# Inferring sense-amplifier offsets and the signal a bank needs

## The model

A bank has $N$ sense amplifiers. Each one receives a differential input $v$, equal to $+V$ for data 1 and $-V$ for data 0, with $V>0$. An amplifier with offset $X$ outputs 1 if $v>X$ and 0 if $v<X$. Three premises complete the model:

- The offsets of the $N$ amplifiers are independent draws from one Gaussian distribution with mean $\mu$ and standard deviation $\sigma$.
- Each offset stays fixed during the test, and the input carries no noise.
- All banks of the design share the same $\mu$ and $\sigma$.

The standard Gaussian density and its upper tail are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad Q(z)=\int_z^\infty \varphi(t)\,dt .$$

## The problem

One bank with $N=$ 65536 sense amplifiers is tested at a reduced signal. The readings below are made up for this exercise.

| Quantity | Reading |
|---|---|
| Signal magnitude $V$, the same for both data values | 15.0 mV |
| Resolution of the signal reading | 0.1 mV |
| Amplifiers that misread data 1, $k_1$ | 812 |
| Amplifiers that misread data 0, $k_0$ | 190 |

1. Find $\mu$ and $\sigma$ with their standard uncertainties.
2. The reference is then shifted to cancel the inferred mean offset. Find the signal $V_s$ at which a bank reads both data values in all its amplifiers with probability $Y=$ 0.99.
3. Find the uncertainty of $V_s$, and the uncertainty of the yield if that signal is supplied.

## Step 1: from counts to parameters

Data 1 is misread when $X>V$, and data 0 when $X<-V$. The two probabilities are

$$p_1=Q(a),\quad a=\frac{V-\mu}{\sigma};\qquad p_0=Q(b),\quad b=\frac{V+\mu}{\sigma}.$$

The fractions $k_1/N$ and $k_0/N$ estimate $p_1$ and $p_0$. Since $Q$ decreases strictly, each fraction fixes one argument:

$$a=Q^{-1}(k_1/N),\qquad b=Q^{-1}(k_0/N).$$

The mean $(a+b)/2=V/\sigma$ is free of $\mu$, and half the difference is $(b-a)/2=\mu/\sigma$. Hence

$$\sigma=2\,\frac{V}{a+b},\qquad \mu=V\,\frac{b-a}{a+b}.$$

The readings give $a=$ 2.245 and $b=$ 2.759, so that

- $\sigma=$ 5.995 mV,
- $\mu=$ 1.541 mV.

The positive mean says that the average amplifier leans towards output 0, in line with the larger number of misread ones.

## Step 2: errors of the two parameters

**Counting errors.** Each amplifier falls into one of three classes: it misreads data 1, misreads data 0, or reads both correctly. It cannot misread both, because $X>V$ and $X<-V$ exclude each other. The counts therefore follow a multinomial distribution, and the estimated fractions have

$$\operatorname{Var}(p_i)=\frac{p_i(1-p_i)}{N},\qquad \operatorname{Cov}(p_1,p_0)=-\frac{p_1p_0}{N}.$$

The observed fractions are inserted for the unknown probabilities. From $dQ/dz=-\varphi(z)$ follows $\delta a=-\delta p_1/\varphi(a)$, and likewise for $b$. To first order,

$$s_a^2=\frac{p_1(1-p_1)}{N\varphi(a)^2},\qquad s_b^2=\frac{p_0(1-p_0)}{N\varphi(b)^2},\qquad c_{ab}=-\frac{p_1p_0}{N\varphi(a)\varphi(b)} .$$

**Signal error.** The true magnitude is taken as uniformly distributed over one resolution step $\Delta$ around the reading. Its standard uncertainty is $u_V=\Delta/(2\sqrt{3})=$ 0.0289 mV. It is independent of the counting errors.

**Combination.** Differentiating the two formulas for the parameters gives

$$\frac{\delta\sigma}{\sigma}=\frac{\delta V}{V}-\frac{\delta a+\delta b}{a+b},$$

$$\delta\mu=\mu\,\frac{\delta V}{V}+\frac{\sigma}{a+b}\,(a\,\delta b-b\,\delta a).$$

Squaring and averaging yields

$$\left(\frac{u_\sigma}{\sigma}\right)^2=\frac{s_a^2+s_b^2+2c_{ab}}{(a+b)^2}+\left(\frac{u_V}{V}\right)^2,$$

$$u_\mu^2=\frac{\sigma^2\,(s_a^2b^2+s_b^2a^2-2ab\,c_{ab})}{(a+b)^2}+\mu^2\left(\frac{u_V}{V}\right)^2 .$$

The separate contributions are as follows; the totals also contain the covariance term.

| Source | Part in $u_\sigma$ (mV) | Part in $u_\mu$ (mV) |
|---|---|---|
| Count $k_1$ | 0.0161 | 0.0445 |
| Count $k_0$ | 0.0284 | 0.0637 |
| Signal reading | 0.0115 | 0.0030 |
| Total | 0.0345 | 0.0780 |

In both columns the smaller count, $k_0$, makes the largest contribution.

The answer to the first question is $\sigma=$ 5.995 ± 0.035 mV and $\mu=$ 1.54 ± 0.08 mV.

## Step 3: the signal for the whole bank

Once the reference shift cancels the mean, an amplifier reads both data values at signal $V_s$ if its remaining offset lies between $-V_s$ and $+V_s$. This has probability $1-2Q(V_s/\sigma)$. Independence turns the yield of the bank into a product of $N$ equal factors:

$$Y=\left[1-2Q\!\left(\frac{V_s}{\sigma}\right)\right]^N .$$

Solving for the signal gives

$$V_s=\sigma x,\qquad x=Q^{-1}\!\left(\frac{1-Y^{1/N}}{2}\right).$$

Here $x=$ 5.248, and the required signal is $V_s=$ 31.47 mV.

**The logarithmic estimate.** Let $\Lambda=\ln(1/Y)$. At fixed $Y$ and large $N$,

$$2Q(x)=1-e^{-\Lambda/N}=\frac{\Lambda}{N}\left[1+O(1/N)\right].$$

Integration by parts gives

$$Q(x)=\frac{\varphi(x)}{x}-\int_x^\infty\frac{\varphi(t)}{t^2}\,dt ,$$

where the last integral lies between 0 and $\varphi(x)/x^3$. Hence $Q(x)$ approaches $\varphi(x)/x$ in ratio as $x$ grows. Taking logarithms,

$$x^2+\ln\frac{\pi x^2}{2}=2\ln\frac{N}{\Lambda}+o(1).$$

The logarithm on the left grows more slowly than $x^2$, so to leading order

$$V_s\simeq\sigma x_0,\qquad x_0=\sqrt{2\ln\frac{N}{\ln(1/Y)}} .$$

For this bank the leading form gives 33.59 mV, which is 6.7 % above the solution of the yield equation. Inserting $x_0$ into the logarithm gives the next estimate,

$$x_1=\sqrt{x_0^2-\ln(\pi x_0^2/2)},$$

and with it $\sigma x_1=$ 31.43 mV.

## Step 4: errors of the signal and of the yield

**Error from $\sigma$.** The factor $x$ depends on the chosen $Y$ and $N$, which carry no measurement error. Therefore

$$u_{V_s}=x\,u_\sigma ,$$

which is 0.18 mV. The relative error is that of $\sigma$, 0.58 %.

**Error from $\mu$.** The shift uses the estimate of $\mu$, so a residual mean $m$ remains. The misread probability per amplifier becomes

$$Q\!\left(\frac{V_s-m}{\sigma}\right)+Q\!\left(\frac{V_s+m}{\sigma}\right).$$

This is even in $m$, so the first-order effect vanishes. With $Q''(x)=x\varphi(x)$, the sum rises by $(m/\sigma)^2x\varphi(x)$ to second order. A signal increase $\delta V_s$ lowers it by $2\varphi(x)\,\delta V_s/\sigma$. Equating the two gives the extra signal that restores the yield:

$$\delta V_s=\frac{x\,m^2}{2\sigma}.$$

For $m=u_\mu$ this is 0.0027 mV, smaller than the uncertainty inherited from $\sigma$.

**Error of the yield.** Suppose the estimated $V_s$ is supplied and then held fixed. A change of $\sigma$ changes $x=V_s/\sigma$ by $\delta x=-x\,\delta\sigma/\sigma$. Differentiating the yield formula gives

$$\delta Y=-Y\,\frac{2x\varphi(x)N}{1-2Q(x)}\,\frac{\delta\sigma}{\sigma}.$$

With $\delta\sigma=u_\sigma$, the standard uncertainty of the yield is 0.0016. The same derivative, written for $\Lambda=-\ln Y$, is

$$\frac{d\ln\Lambda}{d\ln\sigma}=\frac{2x\varphi(x)N}{\Lambda\,[1-2Q(x)]},$$

equal to 28.5 here. A relative error of $\sigma$ is thus multiplied by this factor when it reaches $\Lambda$. The signal inherits the relative error of $\sigma$ unchanged, while the expected loss inherits it strongly enlarged.

**What the shift saves.** If the reference stays where it was, the signal must satisfy

$$Q\!\left(\frac{V_u-\mu}{\sigma}\right)+Q\!\left(\frac{V_u+\mu}{\sigma}\right)=1-Y^{1/N}.$$

The inferred parameters give $V_u=$ 32.30 mV. Centring the reference lowers the required signal by 0.83 mV.

How much signal does the bank need for a given yield, with and without the shift? The plot shows the probability that at least one of the $N=$ 65536 amplifiers misreads a data value, against the supplied signal, with $\sigma=$ 5.995 mV and $\mu=$ 1.54 mV held fixed. Both curves fall ever more steeply as the signal grows, and the centred bank reaches the allowed failure probability of 0.01 at the lower signal.

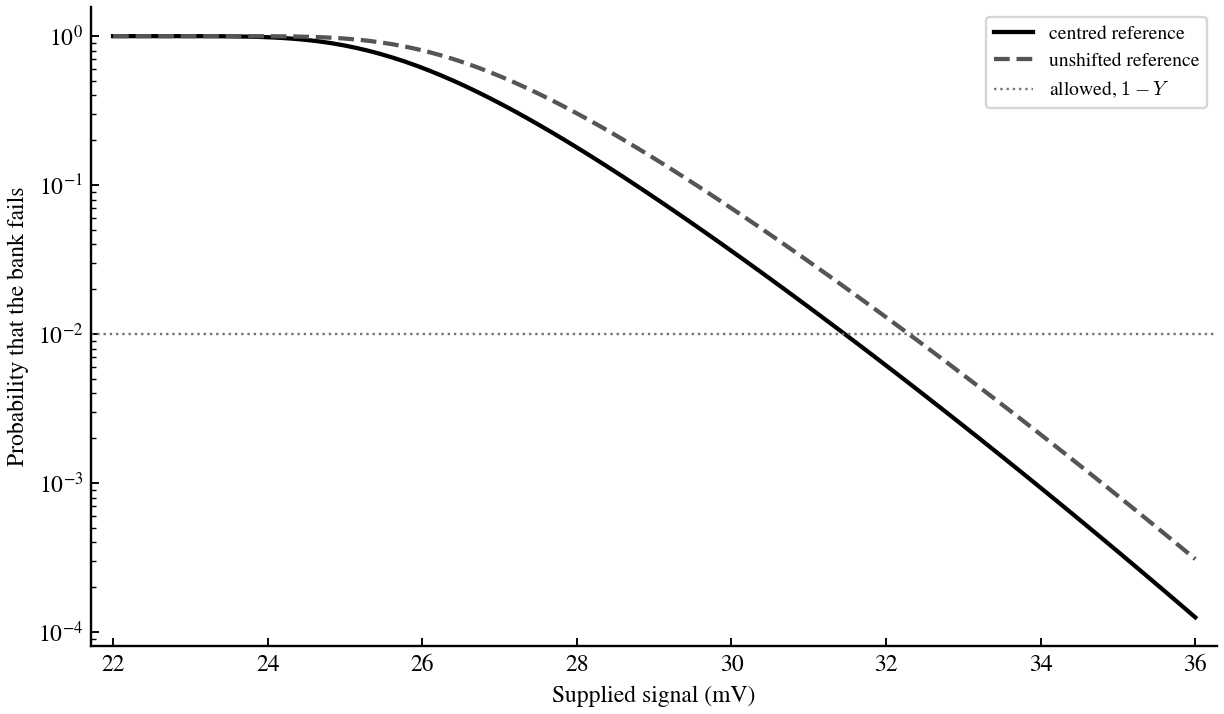

## Step 5: a better test signal

The error formula also shows where to place the next test. For a centred bank $a=b=z=V/\sigma$ and $p_1=p_0=Q(z)$. The counting part of the relative error of $\sigma$ reduces to

$$\left(\frac{u_\sigma}{\sigma}\right)^2_{\text{count}}=\frac{Q(z)\,[1-2Q(z)]}{2z^2\varphi(z)^2N}.$$

Numerical minimisation over $1/2\le z\le 4$ gives $z=$ 1.48. With the inferred $\sigma$ this is a test signal of 8.9 mV. Including the same reading resolution, the relative uncertainty of $\sigma$ would be 0.47 %, against 0.58 % in the test above. Since $u_{V_s}/V_s=u_\sigma/\sigma$, the required signal gains the same improvement.

## Answer

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Offset spread $\sigma$ | 5.995 mV | 0.035 mV |
| Mean offset $\mu$ | 1.54 mV | 0.08 mV |
| Required signal $V_s$, centred reference | 31.47 mV | 0.18 mV |
| Bank yield at that signal | 0.99 | 0.0016 |

These values rest on the Gaussian form of the offset distribution from the tested signal up to $V_s$, on independent amplifiers, and on first-order propagation of the errors.